Question: Can a cusp filter read my CCD node to better than half an electron?

I am modelling the output node of a scientific CCD, with charge counted in electrons (e). A packet arrives as a step at the known time t = 0. The node leaks 100 electrons per second as independent arrivals. After the mean ramp is subtracted, this leaves a random walk of variance rate D = 100 e²/s. For the amplifier I assume white noise of one-sided density S = 0.0001 e²/Hz and flicker noise of one-sided density A/f, with an assumed A = 1 e². I have read that the least variance a linear filter can reach is √(2SD). Is that my read noise?

Answer

No: in your model the best linear filter gives 1.14 e rms.

Take the three noises as independent, their densities as valid at all frequencies, and the record x(t) as extending without limit or reset on both sides of the step. The charge estimate is ∫h(t)x(t) dt. Its response to a unit step arriving at time t is the weighting function w(t), the integral of h from t to ∞, so h = −w′. Unit step amplitude means w(0) = 1. Rejecting the unknown initial level requires h to have zero area, so w vanishes at both ends.

A wrong attempt

The following three lines reach a wrong answer.

Line 1. Flicker noise is a slow wander of the baseline, which a filter of zero area removes. The variance therefore consists of the white and random-walk terms:

σ² = (S/2)∫w′² dt + D∫w² dt.

Line 2. Put t₀ = √(S/(2D)) and complete the square. The cross term integrates to a boundary value at t = 0, and w(0) = 1 gives

σ² = (S/2)∫[w′ + sgn(t) w/t₀]² dt + S/t₀.

The least value is σ₀² = S/t₀ = √(2SD), reached when the bracket vanishes, that is, by the cusp w = exp(−|t|/t₀).

Line 3. With t₀ = 0.707 ms, the read noise is σ₀ = 0.376 e, below half an electron. (Wrong.)

The symptom

The answer does not contain A, so it claims that the filter is blind to flicker noise of any strength. Test that against the filter's gain. With ω = 2πf and W(ω) = ∫w(t) exp(−iωt) dt, the gain is |H| = |ωW|. For the cusp, with u = |ω|t₀,

W = 2t₀/(1 + u²),  |H| = 2u/(1 + u²).

The gain peaks at 1 at f₀ = 1/(2πt₀) = 225 Hz, where the flicker density is 44.4 times the white density. The band from u₁ to u₂ passes a flicker variance

A∫|H|² df/f = A∫4u du/(1 + u²)² = A[2/(1 + u₁²) − 2/(1 + u₂²)].

The two octaves from f₀/2 to 2f₀ thus contribute (6/5)A = 1.20 e². That exceeds the claimed total of 0.141 e², although no band can contribute a negative variance.

The faulty line

Line 1 is at fault. Zero area sets H(0) = 0, which removes a constant but leaves the flicker noise inside the passband. Line 2 is correct algebra and proves the cusp limit for A = 0.

Extending the band to all frequencies gives a flicker variance of twice A, so the cusp actually delivers

σ²(cusp) = √(2SD) + 2·A.

The added term is independent of the cusp's width. Retuning the width cannot reduce it, and any improvement must come from another shape.

The mended derivation

The random walk has white increments and hence the one-sided density 2D/ω². The total density is N = S + 2πA/ω + 2D/ω². Define

P(ω) = ω²N = Sω² + 2πAω + 2D.

From here on, integrals run from 0 to ∞. The variance and the condition w(0) = 1 become

σ² = ∫N|H|² df = (1/(2π))∫P|W|² dω,

∫Re W dω = π.

The Cauchy–Schwarz inequality gives

π² ≤ (∫P|W|² dω)(∫dω/P),

so σ² ≥ π/(2∫dω/P), with equality when W is real and proportional to 1/P.

Introduce k = πA/√(2SD). Then P = 2D(1 + 2ku + u²), and since 2Dt₀ = σ₀², we have ∫dω/P = J(k)/σ₀², where

J(k) = ∫du/(1 + 2ku + u²).

This integral equals arccos(k)/√(1 − k²) for 0 ≤ k < 1, equals 1 at k = 1, and equals arcosh(k)/√(k² − 1) for k > 1. The least variance and the filter that reaches it are

σ²(min) = √(2SD) · π/(2J(k)),

W = πt₀/[J(k)(1 + 2ku + u²)].

At k = 0, J = π/2, and the cusp and its limit return. The integrand of J falls as k grows, so σ²(min) > √(2SD) for every A > 0. With flicker noise the old inequality remains true, but no linear filter attains it.

The size of the error

Your assumed amplifier has k = 22.2 and J = 0.171. The model's results are:

• Wrong claim: variance 0.141 e², or 0.376 e rms.
• Cusp, flicker included: variance 2.14 e², or 1.46 e rms.
• Best linear filter: variance 1.30 e², or 1.14 e rms.

The attempt understates the rms noise of its own filter by a factor of 3.89, and the attainable minimum by a factor of 3.03. Replacing the cusp by the best filter lowers the rms noise by 22 percent, which still leaves it above one electron.

The cusp's true noise and that of the best linear filter are compared with the wrong claim as the flicker strength A varies, with S = 0.0001 e²/Hz and D = 100 e²/s held fixed. The three curves meet as A → 0, but the claim stays at 0.376 e while the other two rise, the cusp faster. Even the best filter reads better than half an electron only for A below 0.062 e², far under your assumed 1 e².

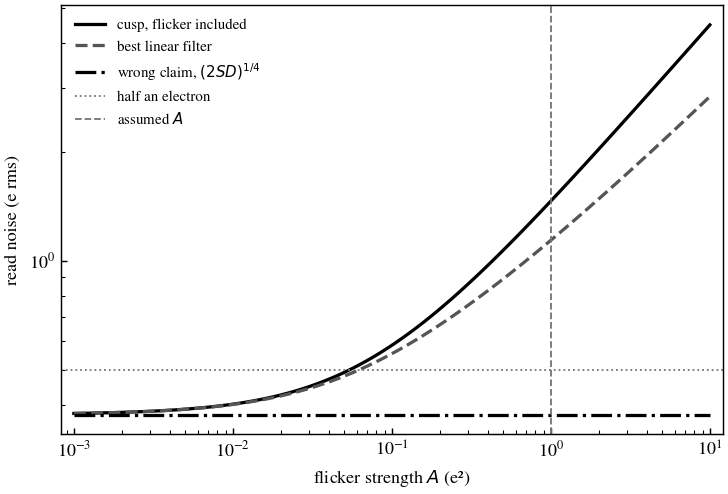

